# Steady-state free precession: amplitude, optimum angle and dark bands

## Premises and conventions

I treat a single resonance line whose magnetization $\mathbf M$ obeys the Bloch equations, with the torque term $\gamma\,\mathbf M\times\mathbf B$, a gyromagnetic ratio $\gamma>0$ and constant relaxation times $0<T_2\le T_1$. The static field $B_0$ and the equilibrium magnetization $M_0$ point along $z$. I work in the frame that turns at the carrier frequency $\nu_{\rm rf}$ in the sense of the Larmor precession, and I measure the offset $\delta=\gamma B_0/2\pi-\nu_{\rm rf}$ in hertz. With $m=M_x+iM_y$, the equations between pulses are

$$\frac{dm}{dt}=-\left(\frac1{T_2}+2\pi i\delta\right)m,\qquad \frac{dM_z}{dt}=\frac{M_0-M_z}{T_1}.\tag{1}$$

I take the offset to be constant in time and the same for all spins. The pulses, numbered $n=0,1,2,\dots$, follow one another at the repetition time $T_R$, and each is an instantaneous rotation through the flip angle $\alpha$, with $0<\alpha<\pi$. Their phase alternates: the pulse field lies along $+x$ for even $n$ and along $-x$ for odd $n$. I abbreviate

$$a=\frac{T_R}{T_1},\qquad b=\frac{T_R}{T_2},\qquad E_1=e^{-a},\qquad E_2=e^{-b},\qquad \theta=2\pi\delta T_R .$$

The quantity I want is $M^+$, the steady-state value of $|m|$ directly after a pulse.

## Problem 1. One repetition as a map

*Find the map that takes the magnetization from just after one pulse to just after the next, and bring it into a form that does not depend on $n$.*

**Solution.** Integrating Eq. (1) over one interval gives $m\to E_2e^{-i\theta}m$ and $M_z\to E_1M_z+(1-E_1)M_0$. In vector form this is $\mathbf M\to P\mathbf M+\mathbf g$, with

$$P=\begin{pmatrix}E_2\cos\theta&E_2\sin\theta&0\\-E_2\sin\theta&E_2\cos\theta&0\\0&0&E_1\end{pmatrix},\qquad \mathbf g=(1-E_1)M_0\,\mathbf e_z .$$

A pulse field along $+x$ exerts a torque proportional to $\mathbf M\times\mathbf e_x=(0,M_z,-M_y)$, so it turns $z$ toward $y$:

$$R(\alpha)=\begin{pmatrix}1&0&0\\0&\cos\alpha&\sin\alpha\\0&-\sin\alpha&\cos\alpha\end{pmatrix}.$$

A field along $-x$ gives $R(-\alpha)$. If $\mathbf M_n$ is the magnetization just after pulse $n$, then

$$\mathbf M_{n+1}=R\big((-1)^{n+1}\alpha\big)\,(P\mathbf M_n+\mathbf g).$$

To remove the alternation I introduce $Z=\mathrm{diag}(-1,-1,1)$, the rotation through $\pi$ about $z$. It commutes with $P$, leaves $\mathbf g$ unchanged, squares to the identity and satisfies $ZR(\alpha)Z=R(-\alpha)$. The rotation of pulse $n+1$ is therefore $Z^{n+1}R(\alpha)Z^{n+1}$, and the vector $\mathbf V_n=Z^n\mathbf M_n$ obeys

$$\mathbf V_{n+1}=R(\alpha)\,(ZP\mathbf V_n+\mathbf g).\tag{2}$$

Passing from $\mathbf M_n$ to $\mathbf V_n$ reverses the sign of $m$ after every second pulse and leaves $|m|$ unchanged. Equation (2) shows that alternating pulses act like identical pulses with an extra precession angle $\pi$ in each interval.

## Problem 2. Existence of the steady state

*Show that Eq. (2) has one fixed point, that every initial state approaches it, and bound the time this takes.*

**Solution.** The linear part of the map is $A=R(\alpha)ZP$. The matrices $R$ and $Z$ are rotations, so

$$A^{\mathsf T}A=P^{\mathsf T}P=\mathrm{diag}(E_2^2,E_2^2,E_1^2).$$

Since $E_2\le E_1<1$, every vector satisfies $|A\mathbf v|\le E_1|\mathbf v|$. Hence $A$ has no eigenvalue 1, the matrix $1-A$ is invertible, and there is one fixed point, $\mathbf V=(1-A)^{-1}R(\alpha)\mathbf g$. The deviation $\mathbf V_n-\mathbf V$ is multiplied by $A$ in each repetition, so its length shrinks by the factor $E_1$ or faster.

The triangle inequality applied to the fixed point gives $|\mathbf V|\le E_1|\mathbf V|+(1-E_1)M_0$, that is, $|\mathbf V|\le M_0$. If I start from thermal equilibrium, $|\mathbf V_0|=M_0$, and so

$$|\mathbf V_n-\mathbf V|\le 2M_0\,e^{-nT_R/T_1}.\tag{3}$$

## Problem 3. The amplitude at any offset

*Solve for the fixed point and find $M^+$ as a function of $\alpha$ and $\theta$.*

**Solution.** I write $\mathbf V=(x,y,z)$ for the state after the pulse and $(x',y',z')=ZP\mathbf V+\mathbf g$ for the state before it. From here on $m=x+iy$ and $m'=x'+iy'$. The free interval gives

$$m'=-E_2e^{-i\theta}m,\qquad z'=E_1z+(1-E_1)M_0 .\tag{4}$$

I express the pulse through $q=\tan(\alpha/2)$. With $q(1+\cos\alpha)=\sin\alpha$ and $q\sin\alpha=1-\cos\alpha$, the rotation $R(\alpha)$ is equivalent to

$$x=x',\qquad y-y'=q\,(z+z'),\qquad z'-z=q\,(y+y').\tag{5}$$

The pulse leaves $x$ alone, so the jump of $m$ is imaginary: $m-m'=ih$, with the real number $h=y-y'$. The first part of Eq. (4) then gives

$$m=\frac{ih}{1+E_2e^{-i\theta}} .$$

For the modulus of this denominator I write $u$:

$$u^2=1+2E_2\cos\theta+E_2^2=(1+E_2)^2-4E_2\sin^2\frac\theta2 .\tag{6}$$

The sum of the $y$ components follows as

$$y+y'=\mathrm{Im}(m+m')=h\,\mathrm{Re}\,\frac{1-E_2e^{-i\theta}}{1+E_2e^{-i\theta}}=\frac{h\,(1-E_2^2)}{u^2}.$$

Equation (5) now expresses both longitudinal combinations through $h$:

$$z+z'=\frac hq,\qquad z'-z=\frac{qh\,(1-E_2^2)}{u^2}.$$

I rearrange the second part of Eq. (4) into $(1-E_1)(z+z')+(1+E_1)(z'-z)=2(1-E_1)M_0$ and insert these two expressions. The result is one linear equation for $h$, with the solution

$$h=\frac{2M_0\,q\,u^2}{u^2+k^2q^2},\qquad k^2=\frac{(1+E_1)(1-E_2^2)}{1-E_1},\qquad k>0 .\tag{7}$$

The steady state is therefore

$$m=\frac{2iM_0\,q\,(1+E_2e^{i\theta})}{u^2+k^2q^2},\qquad z=M_0\,\frac{u^2-q^2(1-E_2^2)}{u^2+k^2q^2},\tag{8}$$

and its transverse amplitude is

$$M^+=\frac{2M_0\,q\,u}{u^2+k^2q^2}.\tag{9}$$

In this form the flip angle enters through $q$, the offset enters through $u$, and $k$ is fixed by $T_R$ and the relaxation times.

## Problem 4. The amplitude on resonance

*Reduce Eq. (9) for $\delta=0$ and write it in terms of $\sin\alpha$ and $\cos\alpha$.*

**Solution.** On resonance $u=1+E_2$. I insert $k^2$ from Eq. (7), cancel one factor $1+E_2$ and multiply numerator and denominator by $1-E_1$:

$$M^+=\frac{2M_0\,q\,(1-E_1)}{(1-E_1)(1+E_2)+(1+E_1)(1-E_2)\,q^2}.$$

Next I multiply both by $\cos^2(\alpha/2)$. The numerator becomes $M_0(1-E_1)\sin\alpha$, and the denominator becomes

$$\tfrac12(1-E_1)(1+E_2)(1+\cos\alpha)+\tfrac12(1+E_1)(1-E_2)(1-\cos\alpha).$$

The terms without $\cos\alpha$ add up to $1-E_1E_2$, and the coefficient of $\cos\alpha$ is $E_2-E_1$. Thus

$$\boxed{M^+=M_0\,\frac{(1-E_1)\sin\alpha}{1-(E_1-E_2)\cos\alpha-E_1E_2}}\tag{10}$$

By Eq. (8), $m$ is positive imaginary here, so $\mathbf V$ lies in the $yz$ plane. The physical transverse magnetization points along $+y$ after even pulses and along $-y$ after odd ones.

## Problem 5. The optimum angle

*Maximize $M^+$ over $\alpha$ for any $T_R$. Then take the limit $T_R\ll T_2$ on resonance.*

**Solution.** With $w=kq/u$, Eq. (9) reads

$$M^+=\frac{M_0}{k}\,\frac{2w}{1+w^2},\qquad 1-\frac{2w}{1+w^2}=\frac{(1-w)^2}{1+w^2}\ge0 .\tag{11}$$

As $\alpha$ runs from 0 to $\pi$, $w$ runs monotonically through all positive values. There is thus one maximum, at $w=1$ or $\tan(\alpha/2)=u/k$, and its height is

$$M^+_{\max}=\frac{M_0}{k}=M_0\sqrt{\frac{1-E_1}{(1+E_1)(1-E_2^2)}} .\tag{12}$$

This height does not depend on the offset, although the angle that reaches it does. I reserve the symbol $\alpha_{\rm opt}$ for the optimum on resonance, where

$$\tan^2\frac{\alpha_{\rm opt}}2=\frac{(1-E_1)(1+E_2)}{(1+E_1)(1-E_2)}=\frac{\tanh(a/2)}{\tanh(b/2)} .$$

From $\cos\alpha=(1-q^2)/(1+q^2)$ I obtain

$$\cos\alpha_{\rm opt}=\frac{E_1-E_2}{1-E_1E_2}.\tag{13}$$

The condition $T_R\ll T_2$ means $b\ll1$, and it implies $a\ll1$ because $a\le b$. I expand at fixed $a/b=T_2/T_1$, using $\tanh s=s-s^3/3+O(s^5)$ and $1-e^{-2b}=2b\,[1-b+O(b^2)]$:

$$\tan^2\frac{\alpha_{\rm opt}}2=\frac{T_2}{T_1}\left[1+\frac{b^2-a^2}{12}+O(b^4)\right],$$

$$k^2=\frac{1-e^{-2b}}{\tanh(a/2)}=\frac{4T_1}{T_2}\left[1-b+O(b^2)\right].$$

The leading terms give

$$\boxed{\cos\alpha_{\rm opt}=\frac{T_1-T_2}{T_1+T_2},\qquad M^+_{\max}=\frac{M_0}{2}\sqrt{\frac{T_2}{T_1}}\qquad(T_R\ll T_2)}\tag{14}$$

The correction to the angle is of second order in $b$, while the amplitude carries the factor $1+b/2+O(b^2)$. Midway between two pulses the amplitude has decayed by $e^{-b/2}$, which cancels this first-order term.

For any flip angle, the same limit applied to Eq. (10) gives

$$M^+=\frac{M_0\,T_2\sin\alpha}{(T_1+T_2)-(T_1-T_2)\cos\alpha}.$$

The repetition time has dropped out, and the relaxation times enter through their ratio. Within the premise $T_2\le T_1$, the largest limiting amplitude is $M_0/2$, reached for $T_2=T_1$ at $\alpha=\pi/2$. Equation (8) also gives $y/z\to\tan(\alpha/2)$ on resonance as $E_2\to1$, so in this limit the pulses swing the magnetization back and forth between the tilts $+\alpha/2$ and $-\alpha/2$ from the $z$ axis.

## Problem 6. The dark bands

*At a fixed flip angle, locate the deepest minima of $M^+$ as a function of offset. Find their depth and width for $\alpha=\alpha_{\rm opt}$.*

**Solution.** The offset enters Eq. (9) through $\cos\theta$, so $M^+$ is even in $\delta$ and periodic with the period $1/T_R$. By Eq. (6), $u$ falls monotonically from $1+E_2$ at $\theta=0$ to $1-E_2$ at $\theta=\pi$.

To compare two offsets, I put the two fractions of Eq. (9) over a common denominator. The difference $M^+(u_2)-M^+(u_1)$ then has the sign of

$$(u_2-u_1)\,(k^2q^2-u_1u_2).$$

I choose $u_1=1-E_2$, so that $u_1u_2\le1-E_2^2$ for every other offset. The amplitude at $\theta=\pi$ is therefore the lowest of the whole profile if $k^2q^2>1-E_2^2$. By Eq. (7) this condition is $q^2>(1-E_1)/(1+E_1)$, which is the same as $\cos\alpha<E_1$. Under it the deepest minima, which I call dark bands, lie at

$$\boxed{\delta_j=\frac{j+\frac12}{T_R},\qquad j=0,\pm1,\pm2,\dots}\tag{15}$$

and are spaced by $1/T_R$. For $\cos\alpha>E_1$ the same comparison shows that these offsets give a larger amplitude than resonance does. The angle of Eq. (13) meets the condition for dark bands, because

$$E_1-\cos\alpha_{\rm opt}=\frac{E_2(1-E_1^2)}{1-E_1E_2}>0 .$$

At $\alpha_{\rm opt}$ I have $kq=1+E_2$ and hence $w=(1+E_2)/u$. This rises from 1 on resonance to $(1+E_2)/(1-E_2)=\coth(b/2)$ at the band centre, and by Eq. (11) the amplitude falls monotonically along the way. The amplitude left at the centre is

$$\frac{M^+_{\rm dark}}{M^+_{\max}}=\frac{1-E_2^2}{1+E_2^2}=\tanh\frac{T_R}{T_2}.\tag{16}$$

For the width I ask where the amplitude equals a fraction $f$ of its maximum, with $\tanh b<f<1$. The root of $2w/(1+w^2)=f$ that exceeds 1 is $w_f$, given below. I insert $u=(1+E_2)/w_f$ into Eq. (6) and use $(1+E_2)^2/4E_2=\cosh^2(b/2)$:

$$w_f=\frac{1+\sqrt{1-f^2}}{f},\qquad \sin\frac{\theta_f}{2}=\cosh\frac b2\,\sqrt{1-\frac1{w_f^2}},\qquad 0<\theta_f<\pi .\tag{17}$$

Around resonance the amplitude stays at or above $fM^+_{\max}$ for $|\delta|\le\theta_f/(2\pi T_R)$. It lies below that level between $\theta_f$ and $2\pi-\theta_f$, so the full width of a band at half the maximum amplitude is

$$W=\frac{1-\theta_{1/2}/\pi}{T_R}.\tag{18}$$

For $f=1/2$ the root is $w_f=2+\sqrt3$. In the limit $b\to0$, Eq. (17) becomes $\cos(\theta_{1/2}/2)=2-\sqrt3$, and the band occupies the fraction $WT_R=(2/\pi)\arcsin(2-\sqrt3)$ = 0.173 of each period.

## Problem 7. Phosphorus-31 in aqueous phosphoric acid

*Represent the $^{31}$P nuclei of aqueous phosphoric acid by a model with one line of independent spin-1/2 nuclei. Assume $\gamma/2\pi$ = 17 MHz/T, $T_1$ = 2 s and $T_2$ = 0.5 s. The field is 2 T, the temperature $T$ is 300 K, the phosphorus concentration is 1000 mol/m³ and $T_R$ is 20 ms. Find (a) the equilibrium magnetization, (b) the optimum angle and amplitude, (c) a time after which the amplitude is within a fraction $\eta$ = 0.01 of its steady value, and (d) the dark bands and the field error that keeps at least a fraction $f$ = 0.9 of the maximum.*

**Solution.** All the values below belong to this model, since they rest on its assumed parameters.

**(a)** The Larmor frequency is $\gamma B_0/2\pi$ = 34 MHz, and I set the carrier there. The two spin levels have the magnetic moments $\pm\gamma\hbar/2$ along $z$. With Boltzmann populations and the number density $N$ = 6.02 × 10²⁶ m⁻³, the magnetization is

$$M_0=N\,\frac{\gamma\hbar}{2}\tanh\frac{\gamma\hbar B_0}{2k_BT},$$

which gives $M_0$ = 9.22 × 10⁻⁶ A/m.

**(b)** The intervals in units of the relaxation times are $a$ = 0.010 and $b$ = 0.040, so that $E_1$ = 0.99005, $E_2$ = 0.96079 and $k$ = 3.921. Equation (13) gives $\alpha_{\rm opt}$ = 53.133°, and the limit in Eq. (14) gives 53.130°.

From Eq. (12) the amplitude is $M^+_{\max}/M_0$ = 0.2550, or $M^+_{\max}$ = 2.35 × 10⁻⁶ A/m. The limit in Eq. (14) gives the ratio 0.2500. The relative excess over this limit is 0.0201, in agreement with the first-order term $b/2$ = 0.0200. Midway between the pulses the ratio is 0.2500.

**(c)** The error of $|m|$ cannot exceed the length of the deviation in Eq. (3). It is therefore sufficient that $2M_0e^{-t/T_1}\le\eta M_0/k$, where $t=nT_R$. Starting from equilibrium, I meet the requirement for

$$t\ge T_1\ln\frac{2k}{\eta},$$

which is 13.3 s.

**(d)** The threshold for dark bands, $\arccos E_1$, is 8.09°, and $\alpha_{\rm opt}$ lies above it. By Eq. (15) the nearest bands are at ±25 Hz, and they recur every 50 Hz. A field error $\Delta B$ produces the offset $\delta=\gamma\,\Delta B/2\pi$, so this spacing corresponds to 2.94 × 10⁻⁶ T. At $\alpha_{\rm opt}$, Eq. (9) gives the following profile.

| $\theta$ | $\delta$ (Hz) | $M^+/M_0$ | $M^+/M^+_{\max}$ |
|---|---|---|---|
| $0$ | 0 | 0.255 | 1 |
| $\pi/2$ | 12.5 | 0.240 | 0.943 |
| $3\pi/4$ | 18.8 | 0.170 | 0.668 |
| $7\pi/8$ | 21.9 | 0.0963 | 0.378 |
| $\pi$ | 25 | 0.0102 | 0.0400 |
| $2\pi$ | 50 | 0.255 | 1 |

The row $\theta=\pi$ reproduces Eq. (16), with $\tanh b$ = 0.0400. Equation (18) gives each band a width of 8.61 Hz.

The plot below shows Eq. (9) for three flip angles at $T_R$ = 20 ms, $T_1$ = 2 s and $T_2$ = 0.5 s, from resonance to the band centre at 25 Hz; the rest of the profile follows by symmetry and periodicity. All three curves reach the same height $M^+_{\max}$, but the smaller the angle, the closer to the band centre they do so. At $\alpha_{\rm opt}$ and at 20° the amplitude is lowest at the band centre, whereas at 5°, below the threshold of 8.09°, it is larger there than on resonance.

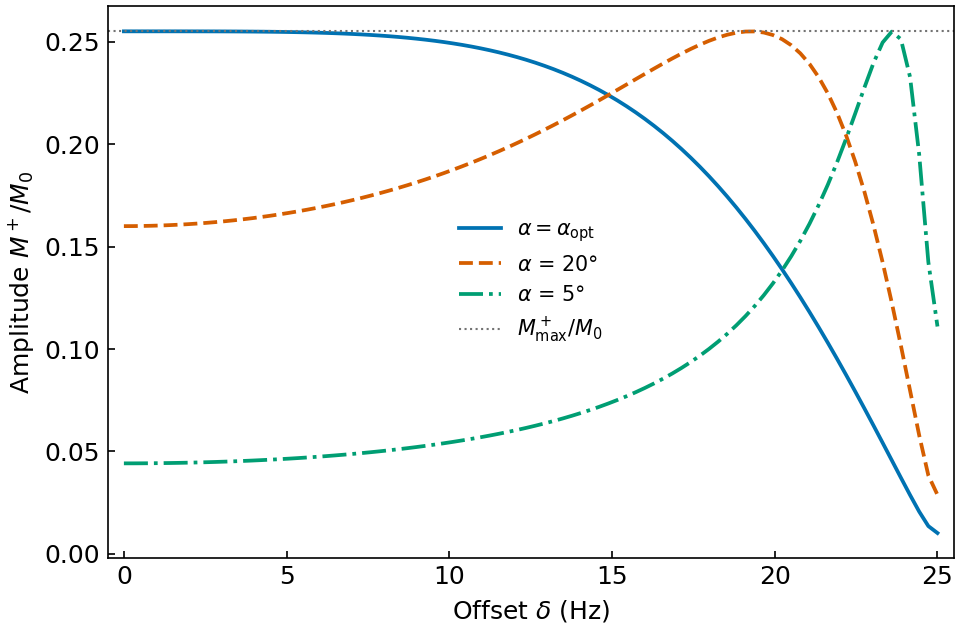

For $f$ = 0.9, Eq. (17) gives $\theta_f$ = 1.79 rad, so the offset must stay within ±14.2 Hz. With alternating pulses of 53.1° every 20 ms, the model sample thus keeps at least that fraction of its maximum amplitude of 2.35 × 10⁻⁶ A/m for a constant field error within ±8.37 × 10⁻⁷ T, which is a fraction 4.18 × 10⁻⁷ of the 2 T field.